\section{Width and placement roughness in diffuse scattering}

A directed block copolymer forms parallel lines of mean width $w_0=14$ nm whose centres wiggle and whose widths fluctuate. The diffuse small-angle X-ray intensity is recorded at three fixed scattering vectors. How does each reading respond, in sign and in size, if
\begin{enumerate}
\item[(a)] the centres wiggle with a larger amplitude,
\item[(b)] the mean width changes,
\item[(c)] the wiggles become longer,
\item[(d)] the two edges of a line lose their mutual correlation,
\item[(e)] neighbouring lines begin to wiggle together?
\end{enumerate}
Each change is made separately, starting from the same reference state.

\subsection{Model and conventions}

Let $x$ run across the lines, $y$ along them and $z$ along the film normal. There are $N$ lines of length $L$ at pitch $p$, with vertical walls and a uniform contrast against their surroundings. Line $n$ has its centre at $np+c_n(y)$ and the width $w+b_n(y)$. Its right and left edges are therefore displaced by
\begin{equation}
u_\pm=c\pm\frac{b}{2}.
\label{eq:edges}
\end{equation}
The fluctuations $b$ and $c$ are stationary along $y$ and have zero mean. Their covariances and two-sided spectra are defined as in
\begin{equation}
C_c(y)=\langle c(y_0+y)\,c(y_0)\rangle,\qquad
P_c(q_y)=\int_{-\infty}^{\infty}C_c(y)\,e^{-iq_yy}\,dy,
\end{equation}
so that the variance is $\sigma_c^2=C_c(0)=\int P_c\,dq_y/2\pi$, and likewise for $b$.

We use the kinematic approximation with the phase factor $e^{-i\mathbf q\cdot\mathbf r}$. For vertical walls the integral over $z$ and the contrast give a common factor, which none of the changes affects and which we drop. The remaining amplitude is
\begin{equation}
\Psi=\sum_n e^{-iq_xnp}\int_0^L f_n(y)\,e^{-iq_yy}\,dy,
\end{equation}
where the integral of $e^{-iq_xx}$ across one line, with $x$ measured from $np$, is
\begin{equation}
f_n(y)=\frac{2}{q_x}\,e^{-iq_xc_n(y)}\sin\frac{q_x[w+b_n(y)]}{2}.
\label{eq:f}
\end{equation}
The diffuse intensity per unit length of line is the variance
\begin{equation}
S(q_x,q_y)=\frac{\langle|\Psi|^2\rangle-|\langle\Psi\rangle|^2}{NL},
\label{eq:Sdef}
\end{equation}
taken in the limit $L\to\infty$ first and then $N\to\infty$. Since $\langle f_n\rangle$ does not depend on $y$, the mean amplitude at fixed $N$ and $q_y\neq0$ stays bounded as $L$ grows. Its contribution $|\langle\Psi\rangle|^2/NL$ therefore vanishes in this limit, and a reading at $q_y\neq0$ measures $S$.

Three further premises are used. The displacements are small, $|q_xu_\pm|\ll1$. Width and centre fluctuations are uncorrelated at all separations. Different lines are statistically identical and independent; change (e) lifts this independence.

\subsection{Separation of the two spectra}

With $\theta=q_xw/2$, the expansion of Eq.~\eqref{eq:f} to first order in the roughness is
\begin{equation}
f\simeq\frac{2}{q_x}\sin\theta+b\cos\theta-2ic\sin\theta .
\label{eq:linear}
\end{equation}
The two fluctuating terms describe thin strips at the edges. An increase of width adds a strip of thickness $b/2$ at each edge, and two sources of equal sign a distance $w$ apart give $b\cos\theta$. A shift of the centre adds a strip of thickness $c$ at one edge and removes one at the other, and two sources of opposite sign give $-2ic\sin\theta$.

The constant term in Eq.~\eqref{eq:linear} drops out of the variance. If $\tilde b$ and $\tilde c$ are the Fourier integrals over the length $L$, one line contributes the mean of
\begin{equation}
|\tilde b\cos\theta-2i\tilde c\sin\theta|^2
=|\tilde b|^2\cos^2\theta+4|\tilde c|^2\sin^2\theta
+2\sin2\theta\;\mathrm{Im}(\tilde b^*\tilde c).
\end{equation}
The last term averages to zero for uncorrelated $b$ and $c$. By the Wiener--Khinchin theorem $\langle|\tilde b|^2\rangle/L\to P_b$ and $\langle|\tilde c|^2\rangle/L\to P_c$. The variances of independent lines add, and hence
\begin{equation}
S=\cos^2\!\left(\frac{q_xw}{2}\right)P_b(q_y)
+4\sin^2\!\left(\frac{q_xw}{2}\right)P_c(q_y).
\label{eq:main}
\end{equation}
Thus $q_y$ selects the wavelength of the roughness, and $q_x$ sets the weights of its two kinds.

By Eq.~\eqref{eq:edges}, each edge has the spectrum $P_e=P_c+P_b/4$ and the variance $\sigma_e^2=\sigma_c^2+\sigma_b^2/4$. The cross spectrum of the two edges is $P_\times=P_c-P_b/4$. In these terms Eq.~\eqref{eq:main} reads
\begin{equation}
S=2P_e-2P_\times\cos q_xw .
\label{eq:fringe}
\end{equation}
Along $q_x$ the diffuse intensity is a two-source fringe. Its mean level measures the roughness of one edge, its modulation measures the correlation between the edges, and its period measures the width.

\subsection{The reference state}

We assume exponential covariances, for which
\begin{equation}
C_c=\sigma_c^2e^{-|y|/\xi_c},\qquad
P_c=\frac{2\sigma_c^2\xi_c}{1+q_y^2\xi_c^2},
\label{eq:lorentz}
\end{equation}
and the same forms for $b$. The assumed parameters are $\sigma_c=0.6$ nm, $\xi_c=40$ nm, $\sigma_b=0.4$ nm, $\xi_b=10$ nm and $p=2w_0=28$ nm. All numerical results below belong to this model.

The three readings A, M and B are taken at $q_y=0.05$ nm$^{-1}$ and at
\begin{equation}
q_A=\frac{\pi}{w_0},\qquad q_M=\frac{3\pi}{2w_0},\qquad q_B=\frac{2\pi}{w_0},
\end{equation}
that is, at $q_x=0.224$, $0.337$ and $0.449$ nm$^{-1}$. Points A and B share their $q_x$ with the first and second grating orders, and M lies midway. The expansion parameter $q_x\sigma_e$ is largest at B, where it is 0.284. Equation~\eqref{eq:main} gives
\begin{equation}
S_A=4P_c,\qquad S_M=\frac{S_A+S_B}{2},\qquad S_B=P_b .
\end{equation}
Point A therefore reads the placement spectrum and point B the width spectrum. The values are $S_A=23.04$ nm$^3$, $S_M=12.80$ nm$^3$ and $S_B=2.56$ nm$^3$. The ratio
\begin{equation}
R=\frac{S_A}{S_B}=\frac{4P_c}{P_b}=9
\end{equation}
exceeds one, so A is a maximum of the fringe, B is a minimum, and M lies on the falling flank between them. For each change, $\rho_A$, $\rho_M$ and $\rho_B$ denote the new readings divided by the reference readings.

\subsection{(a) A larger wiggle}

Let $\sigma_c$ grow by the factor $k=1.5$.

\emph{Reasoning.} The strips produced by a shift of the centre thicken by $k$, so their intensity grows by $k^2$. At A they supply the whole signal. At B they cancel each other whatever their thickness. At M they supply the share $R/(R+1)$, so M must rise, but by a smaller factor than A.

\emph{Calculation.} Replacing $P_c$ by $k^2P_c$ in Eq.~\eqref{eq:main} gives
\begin{equation}
\rho_A=k^2,\qquad \rho_M=\frac{1+k^2R}{1+R},\qquad \rho_B=1 .
\label{eq:a}
\end{equation}
Reading A rises by 125.0\% and M by 112.5\%, while B stays fixed.

\subsection{(b) A different mean width}

Let the lines widen to $w=15$ nm, with the pitch, both spectra and the three scattering vectors held fixed. Write $w=w_0(1+\delta)$, so that $\delta=0.0714$.

\emph{Reasoning.} The fringe of Eq.~\eqref{eq:fringe} contracts towards smaller $q_x$. Point A slips off a maximum and must fall; point B slips off a minimum and must rise. Both effects are of second order in $\delta$. The relative effect is larger at B, because the phase shift there is twice that at A and the starting intensity is $R$ times lower. The minimum moves towards M, which therefore falls at first order in $\delta$.

\emph{Calculation.} The angles $\theta$ become $\pi/2$, $3\pi/4$ and $\pi$, each multiplied by $1+\delta$. Equation~\eqref{eq:main} then gives
\begin{align}
\rho_A&=1-\frac{R-1}{R}\sin^2\frac{\pi\delta}{2},\\
\rho_M&=1-\frac{R-1}{R+1}\sin\frac{3\pi\delta}{2},\\
\rho_B&=1+(R-1)\sin^2\pi\delta .
\end{align}
Reading A falls by 1.1\% and M by 26.4\%, and B rises by 39.6\%. Narrowing the lines to 13 nm reverses $\delta$. This leaves $\rho_A$ and $\rho_B$ as they are for the wider lines, but raises M by 26.4\%, so M reveals the sign of the change.

The gain at B is placement roughness leaking into the width reading. If B were still identified with $P_b$, with $\xi_b$ known, the inferred $\sigma_b$ would be too large by the factor $\sqrt{\rho_B}=1.18$. For the wider lines the placement term vanishes instead at $q_x=2\pi/w=0.419$ nm$^{-1}$.

\subsection{(c) Longer wiggles}

Let $\xi_c$ grow by the factor $m=2$ at fixed $\sigma_c$.

\emph{Reasoning.} The area under $P_c$ is fixed by the variance. A longer correlation length narrows the spectrum and so moves weight from large to small $q_y$. Our readings have $v=q_y\xi_c=2$, beyond the half-width of the spectrum. For $v\gg1$, Eq.~\eqref{eq:lorentz} tends to $2\sigma_c^2/(q_y^2\xi_c)$. We therefore expect A to fall, with $\rho_A$ somewhat above $1/m$. Reading M should follow with a smaller relative drop, and B should not move.

\emph{Calculation.} Equation~\eqref{eq:lorentz} gives
\begin{equation}
\rho_A=\frac{m(1+v^2)}{1+m^2v^2}
=1+\frac{(m-1)(1-mv^2)}{1+m^2v^2}.
\label{eq:c}
\end{equation}
The other two ratios follow from Eq.~\eqref{eq:a} with $k^2$ replaced by this factor. Reading A falls by 41.2\% and M by 37.1\%.

The response changes sign at $mv^2=1$, that is, at $q_y=1/(\xi_c\sqrt m)=0.0177$ nm$^{-1}$. At $q_y=0.01$ nm$^{-1}$ the same change raises A by 41.5\%. Readings on both sides of this crossing distinguish a change of $\xi_c$ from a change of $\sigma_c$, which scales $P_c$ by the same factor at every $q_y$.

\subsection{(d) Independent edges}

Let the two edges of each line become independent, while each keeps its spectrum $P_e$ and its standard deviation $\sigma_e=0.632$ nm.

\emph{Reasoning.} Independent sources do not interfere in the diffuse intensity. The fringe must flatten to its mean level, so the maximum A falls and the minimum B rises by the same absolute amount. Point M already lies at the mean level and stays there.

\emph{Calculation.} Since $b=u_+-u_-$ and $c=(u_++u_-)/2$, the new spectra are $P_b=2P_e$ and $P_c=P_e/2$. Width and centre remain uncorrelated because the two edges have equal spectra. Equation~\eqref{eq:main} gives $S=2P_e$ at every $q_x$, and hence
\begin{equation}
\rho_A=\frac{R+1}{2R},\qquad \rho_M=1,\qquad \rho_B=\frac{R+1}{2}.
\end{equation}
Reading A falls by 44.4\%, and B grows by the factor 5. In contrast to case (b), this gain is a true increase of width roughness: $\sigma_b$ grows from 0.4 nm to $\sqrt2\,\sigma_e=0.894$ nm, although neither edge has become rougher.

\subsection{(e) Neighbours that wiggle together}

Let the centres of lines $j$ pitches apart have the covariance $r^{|j|}C_c(y)$, with an assumed $r=0.5$. The widths remain independent from line to line and uncorrelated with all centres.

\emph{Reasoning.} At A, where $q_xp=2\pi$, neighbouring lines scatter in phase, so their common motion raises the intensity. At M, where $q_xp=3\pi$, they scatter in antiphase and it lowers the intensity. At B the centre of each line has zero amplitude in Eq.~\eqref{eq:linear}, so correlating the centres has no effect.

\emph{Calculation.} The double sum over lines in Eq.~\eqref{eq:Sdef} multiplies the placement term of Eq.~\eqref{eq:main} by a pair of geometric series,
\begin{equation}
G(q_x)=\sum_{j=-\infty}^{\infty}r^{|j|}e^{-iq_xjp}
=\frac{1-r^2}{1-2r\cos q_xp+r^2}.
\end{equation}
The mean of $G$ over one period is one, and its values at the two points give
\begin{equation}
\rho_A=\frac{1+r}{1-r},\qquad
\rho_M=\frac{1}{1+R}\left(1+R\,\frac{1-r}{1+r}\right),\qquad
\rho_B=1 .
\end{equation}
Reading A grows by the factor 3, and M falls by 60.0\%. From A and B alone this change looks like a wiggle larger by the factor $\sqrt{\rho_A}=1.73$. Point M tells the two apart, since it rises in (a) and falls in (e).

\subsection{Comparison with Gaussian roughness to all orders}

For jointly Gaussian displacements the average can be taken without expanding Eq.~\eqref{eq:f}. Write that equation as a difference of two edge terms,
\begin{equation}
f=\frac{i}{q_x}\left[e^{-iq_x(w/2+u_+)}-e^{-iq_x(-w/2+u_-)}\right].
\end{equation}
Two Gaussian displacements $u$ and $u'$ of zero mean, variance $\sigma_e^2$ and covariance $C$ obey
\begin{equation}
\langle e^{-iq_x(u-u')}\rangle-\langle e^{-iq_xu}\rangle\langle e^{iq_xu'}\rangle
=e^{-q_x^2\sigma_e^2}\left(e^{q_x^2C}-1\right).
\end{equation}
Summing over the four pairs of edges and over the line separation $j$ gives
\begin{equation}
\begin{split}
S={}&\frac{2e^{-q_x^2\sigma_e^2}}{q_x^2}\sum_j\cos(q_xjp)\int_{-\infty}^{\infty}dy\,\cos(q_yy)\\
&\times\left[e^{q_x^2C_{e,j}}-1-\cos(q_xw)\left(e^{q_x^2C_{\times,j}}-1\right)\right].
\end{split}
\label{eq:gauss}
\end{equation}
Here $C_{e,0}=C_c+C_b/4$ and $C_{\times,0}=C_c-C_b/4$, except that $C_{\times,0}=0$ in case (d). For $j\neq0$ both covariances equal $r^{|j|}C_c$ in case (e) and vanish otherwise. For independent lines, the term of first order in the covariances reproduces Eq.~\eqref{eq:fringe}. The table compares the first-order ratios with those from numerical integration of Eq.~\eqref{eq:gauss}, each divided by its own reference reading.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{3}{c}{First order} & \multicolumn{3}{c}{Gaussian, all orders}\\
Change & $\rho_A$ & $\rho_M$ & $\rho_B$ & $\rho_A$ & $\rho_M$ & $\rho_B$\\
\hline
(a) larger wiggle & 2.250 & 2.125 & 1 & 2.231 & 2.085 & 0.988\\
(b) wider lines & 0.989 & 0.736 & 1.396 & 0.989 & 0.736 & 1.389\\
(c) longer wiggles & 0.588 & 0.629 & 1 & 0.591 & 0.635 & 1.005\\
(d) independent edges & 0.556 & 1 & 5.000 & 0.556 & 1.000 & 4.924\\
(e) correlated neighbours & 3.000 & 0.400 & 1 & 2.985 & 0.407 & 1.000\\
\hline
\end{tabular}
\end{center}

Every predicted rise or fall keeps its sign, and the largest relative difference between corresponding ratios is 1.9\%. Two of the four null predictions hold to all orders in Eq.~\eqref{eq:gauss}. In (d) the cross covariance is multiplied by $\cos q_xw$, which vanishes at M. In (e) the terms with $j\neq0$ are multiplied by $1-\cos q_xw$, which vanishes at B.

The other two null predictions acquire corrections. At B the bracket for $j=0$ equals $2e^{q_x^2C_c}\sinh(q_x^2C_b/4)$, so the centres enter the width signal through the factor $e^{-q_x^2[\sigma_c^2-C_c(y)]}$. Through this factor B falls by 1.2\% in (a) and rises by 0.5\% in (c).

At first order the responses of (A, M, B) to the five changes have the signs $(+,+,0)$, $(-,-,+)$, $(-,-,0)$, $(-,0,+)$ and $(+,-,0)$. These five first-order patterns are all different.

The first-order diffuse intensity $S$ at $q_y=0.05$ nm$^{-1}$ is plotted against $q_xw_0/\pi$, which is 1 at A, 3/2 at M and 2 at B, for the reference state and the five changes, with $k=1.5$, $w=15$ nm, $m=2$ and $r=0.5$ in (a), (b), (c) and (e) respectively. A larger wiggle raises the fringe maximum and longer wiggles lower it, while correlated neighbours sharpen it into a peak at A and deplete M; all three leave B unchanged. Wider lines contract the fringe towards smaller $q_x$, and independent edges flatten it to its mean level.

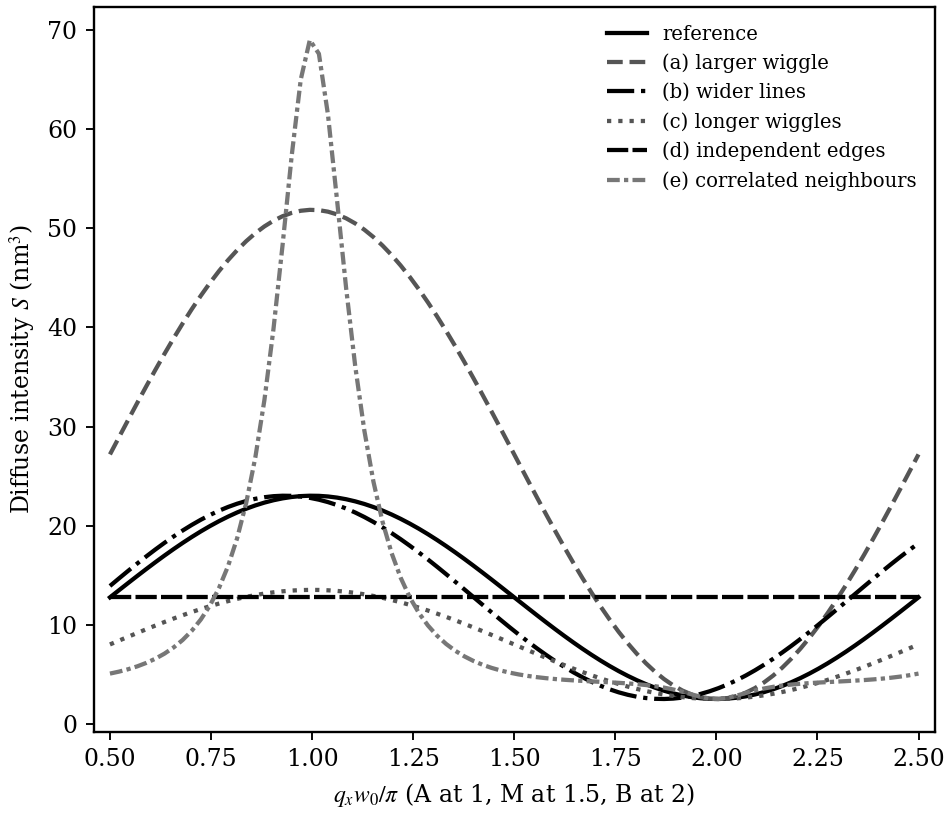

